# Fermi–Amaldi correction for closed-shell jellium spheres

**Question.** A finite system holds $N$ electrons with density $n(\mathbf r)$. Obtain the Fermi–Amaldi energy and potential

$$E_{xc}^{FA}[n]=-\frac{U[n]}{N},\qquad v_{xc}^{FA}(\mathbf r)=-\frac{v_H(\mathbf r)}{N}$$

by two independent routes, and state what each route assumes. Then examine one electron, two electrons in a singlet, and two distant fragments. Evaluate the results for model doped-semiconductor spheres with 8 and 20 electrons.

**Conventions.** Potentials are potential energies of an electron and vanish at infinity. The electrons repel through

$$w(\mathbf r,\mathbf r')=\frac{k}{|\mathbf r-\mathbf r'|},\qquad k=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r},$$

with one relative permittivity $\varepsilon_r$ inside and outside the spheres. The Hartree potential and energy are

$$v_H(\mathbf r)=\int n(\mathbf r')\,w(\mathbf r,\mathbf r')\,d^3r',\qquad U[n]=\frac{1}{2}\int n(\mathbf r)\,v_H(\mathbf r)\,d^3r .$$

## Route 1: from the hole to the potential

**Step 1: energy from a hole.** Let $h(\mathbf r,\mathbf r')$ be the exchange-correlation hole around an electron at $\mathbf r$, averaged over the coupling constant at fixed density. The adiabatic connection gives

$$E_{xc}=\frac{1}{2}\iint n(\mathbf r)\,h(\mathbf r,\mathbf r')\,w(\mathbf r,\mathbf r')\,d^3r\,d^3r' .$$

Two properties of the hole are used. The pair density $n(\mathbf r)n(\mathbf r')+n(\mathbf r)h(\mathbf r,\mathbf r')$ is symmetric in its two positions, and the hole removes one electron:

$$\int h(\mathbf r,\mathbf r')\,d^3r'=-1 .$$

**Step 2: the model.** Assume that the hole does not depend on the position of its electron, so $h(\mathbf r,\mathbf r')=-g(\mathbf r')$. Symmetry of the pair density then requires

$$n(\mathbf r)\,g(\mathbf r')=n(\mathbf r')\,g(\mathbf r).$$

Fix $\mathbf r$ at a point where $n(\mathbf r)>0$. The equation gives $g(\mathbf r')=C\,n(\mathbf r')$ with a constant $C=g(\mathbf r)/n(\mathbf r)$. The sum rule gives $CN=1$, hence

$$h(\mathbf r,\mathbf r')=-\frac{n(\mathbf r')}{N}.$$

**Step 3: the energy.** Insertion into the energy expression yields

$$E_{xc}^{FA}=-\frac{1}{2N}\iint n(\mathbf r)\,n(\mathbf r')\,w(\mathbf r,\mathbf r')\,d^3r\,d^3r'=-\frac{U[n]}{N}.$$

**Step 4: the potential.** Vary the density at fixed $N$, so that $\int\delta n\,d^3r=0$. Since $w$ is symmetric, the two first-order terms in $\delta U$ are equal, and

$$\delta U=\int v_H\,\delta n\,d^3r,\qquad \delta E_{xc}^{FA}=-\frac1N\int v_H\,\delta n\,d^3r .$$

This fixes $v_{xc}$ up to a constant. The convention $v_{xc}\to0$ at infinity selects $v_{xc}^{FA}=-v_H/N$.

If $N$ is instead read as the functional $\int n\,d^3r$ and varied too, the derivative is $-v_H/N+U/N^2$. The added term is uniform in space, so it shifts all orbital energies equally and leaves the orbitals unchanged.

**Step 5: the tail.** Far from a localised density, $v_H\to Nk/r$. Therefore $v_{xc}^{FA}\to-k/r$, which is $-1/r$ in atomic units with $\varepsilon_r=1$.

## Route 2: from the tail to the energy

This route uses no hole. It fixes the potential first and recovers the energy by a line integral through scaled densities.

**Step 1: the potential.** Assume $v_{xc}(\mathbf r)=c_N\,v_H(\mathbf r)$, where $c_N$ depends on $N$ alone. Require that an electron far from the system be repelled by the other $N-1$ electrons:

$$v_H+v_{xc}\to\frac{(N-1)k}{r}.$$

The left side tends to $(1+c_N)Nk/r$. Hence $c_N=-1/N$ and $v_{xc}=-v_H/N$.

At fixed $N$ this potential is linear in the density, with the kernel $-w(\mathbf r,\mathbf r')/N$. The kernel is symmetric, so the potential is the derivative of an energy, and a line integral between two densities of the same $N$ does not depend on the path.

**Step 2: the path.** Take the scaled densities

$$n_\lambda(\mathbf r)=\lambda^3n(\lambda\mathbf r),\qquad 0<\lambda\le1 .$$

Each of them contains $N$ electrons. Differentiation gives

$$\lambda\frac{\partial n_\lambda}{\partial\lambda}=3n_\lambda+\mathbf r\cdot\nabla n_\lambda=\nabla\cdot(\mathbf r\,n_\lambda).$$

For a localised density the surface term at infinity vanishes, and integration by parts yields

$$\frac{dE_{xc}[n_\lambda]}{d\lambda}=\int v_{xc}[n_\lambda]\,\frac{\partial n_\lambda}{\partial\lambda}\,d^3r=-\frac1\lambda\int n_\lambda\,\mathbf r\cdot\nabla v_{xc}[n_\lambda]\,d^3r .$$

With the potential of Step 1 this becomes

$$\frac{dE_{xc}[n_\lambda]}{d\lambda}=\frac{1}{N\lambda}\int n_\lambda\,\mathbf r\cdot\nabla v_H[n_\lambda]\,d^3r .$$

**Step 3: the virial of the Hartree potential.** For any localised density, exchange the labels $\mathbf r$ and $\mathbf r'$ and take the mean of the two forms. Since $\nabla'w=-\nabla w$,

$$\int n\,\mathbf r\cdot\nabla v_H\,d^3r=\frac{1}{2}\iint n(\mathbf r)n(\mathbf r')\,(\mathbf r-\mathbf r')\cdot\nabla w\,d^3r\,d^3r' .$$

With $\mathbf s=\mathbf r-\mathbf r'$, the Coulomb form gives $\mathbf s\cdot\nabla_s(k/s)=-k/s$. The integral is therefore $-U[n]$.

**Step 4: the energy.** The substitution $\mathbf x=\lambda\mathbf r$ in both integrals of $U$ gives $U[n_\lambda]=\lambda U[n]$. Thus

$$\frac{dE_{xc}[n_\lambda]}{d\lambda}=-\frac{U[n_\lambda]}{N\lambda}=-\frac{U[n]}{N}.$$

Assume that $E_{xc}[n_\lambda]\to0$ in the dilute limit $\lambda\to0$. Integration from 0 to 1 then gives

$$E_{xc}[n]=-\frac{U[n]}{N},$$

in agreement with Route 1.

## What each route assumes

| | Route 1 | Route 2 |
|---|---|---|
| Model premise | the hole is independent of its electron's position | $v_{xc}$ is proportional to $v_H$, with a factor set by $N$ |
| Condition that fixes the factor | the hole integrates to $-1$ | the distant electron sees $N-1$ others |
| Further premises | symmetric pair density; adiabatic connection | localised density; Coulomb form of $w$; zero energy in the dilute limit |
| Order of results | energy, potential, tail | tail, potential, energy |

Both routes hold $N$ fixed. In Route 1 the tail is a result; in Route 2 it is a premise.

## Tests of the functional

**One electron.** There is no electron-electron repulsion, and the Kohn–Sham kinetic energy is the true one. The exchange-correlation energy must cancel the Hartree energy, so $E_{xc}=-U$. The formula with $N=1$ gives this value and is exact.

**Two electrons in a singlet.** Let both occupy one spatial orbital $\varphi$, so that $n=2|\varphi|^2$. Each spin has the density matrix $\varphi(\mathbf r)\varphi^*(\mathbf r')$, and the exchange energy is

$$E_x=-\frac{1}{2}\sum_\sigma\iint|\varphi(\mathbf r)|^2|\varphi(\mathbf r')|^2\,w\,d^3r\,d^3r'=-\frac{1}{4}\iint n(\mathbf r)n(\mathbf r')\,w\,d^3r\,d^3r'=-\frac U2 .$$

The formula with $N=2$ equals the exact exchange energy; it contains no separate correlation term.

**Two distant fragments.** Let A and B hold $N_A$ and $N_B$ electrons, with $N=N_A+N_B$. As their separation $D$ grows without limit, their mutual Hartree energy $kN_AN_B/D$ vanishes. The functional applied to the pair gives $-(U_A+U_B)/N$, while separate calculations sum to $-U_A/N_A-U_B/N_B$. The pair minus the sum is

$$\Delta E=\frac{N_B}{N_AN}\,U_A+\frac{N_A}{N_BN}\,U_B>0 .$$

The functional is therefore not size-consistent. The potential shows the same defect. At a distance $r$ from the centre of A that lies outside A but is much smaller than $D$,

$$v_{xc}^{FA}\simeq-\frac1N\left(\frac{N_Ak}{r}+\frac{N_Bk}{D}\right)\;\longrightarrow\;-\frac{N_A}{N}\,\frac kr\qquad(D\to\infty),$$

whereas A treated alone has the tail $-k/r$.

## Evaluation for the spheres

The model is a sphere of uniform positive background, formed by ionised donors, with an assumed donor density $n_0$ of 10¹⁹ cm⁻³ and an assumed relative permittivity of 12. The electron density is assumed equal to the background density. The radius follows from $N=\frac{4}{3}\pi R^3n_0$.

Integration over shells gives

$$v_H(r)=\begin{cases}\dfrac{Nk\,(3R^2-r^2)}{2R^3}, & r\le R,\\ \dfrac{Nk}{r}, & r\ge R,\end{cases}\qquad U=\frac{3N^2k}{5R}.$$

Hence

$$E_{xc}^{FA}=-\frac{3Nk}{5R},\qquad v_{xc}^{FA}(0)=-\frac{3k}{2R},\qquad v_{xc}^{FA}(R)=-\frac kR .$$

| $N$ | $R$ (nm) | $U$ (eV) | $E_{xc}^{FA}$ (meV) | $v_{xc}^{FA}(0)$ (meV) | $v_{xc}^{FA}(R)$ (meV) |
|---|---|---|---|---|---|
| 8 | 5.76 | 0.800 | −100 | −31.3 | −20.8 |
| 20 | 7.82 | 3.68 | −184 | −23.0 | −15.4 |

In this model the background potential cancels $v_H$ at every point. The Kohn–Sham potential is then $v_{xc}^{FA}$ itself: a parabolic well inside the sphere, joined to the tail $-k/r$ outside.

The potential $v_{xc}^{FA}(r)$ is plotted against the distance from the centre for separate spheres with 8 and 20 electrons, at fixed $n_0$ = 10¹⁹ cm⁻³ and $\varepsilon_r$ = 12. The smaller sphere has the deeper well, and beyond the radius of the larger sphere the two curves coincide in the common tail $-k/r$.

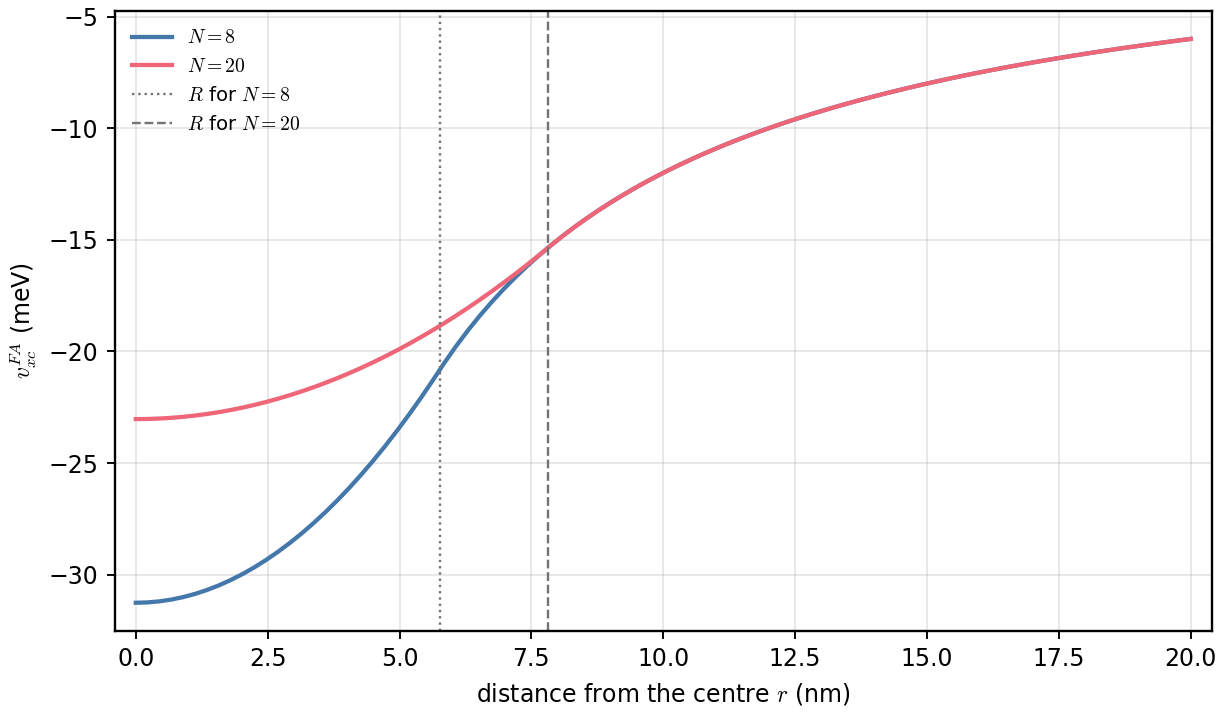

Now place the two spheres at infinite separation and treat them as one system. The functional gives −160 meV, while the separate energies sum to −284 meV. The size-consistency error is 124 meV. Near the smaller sphere the tail coefficient falls from $k$ to 0.286 $k$, and near the larger one to 0.714 $k$.

At fixed $n_0$ the radius grows as $N^{1/3}$, so the energy per electron, $-3k/(5R)$, tends to zero as $N^{-1/3}$. The correction per electron thus vanishes in the bulk limit of this model.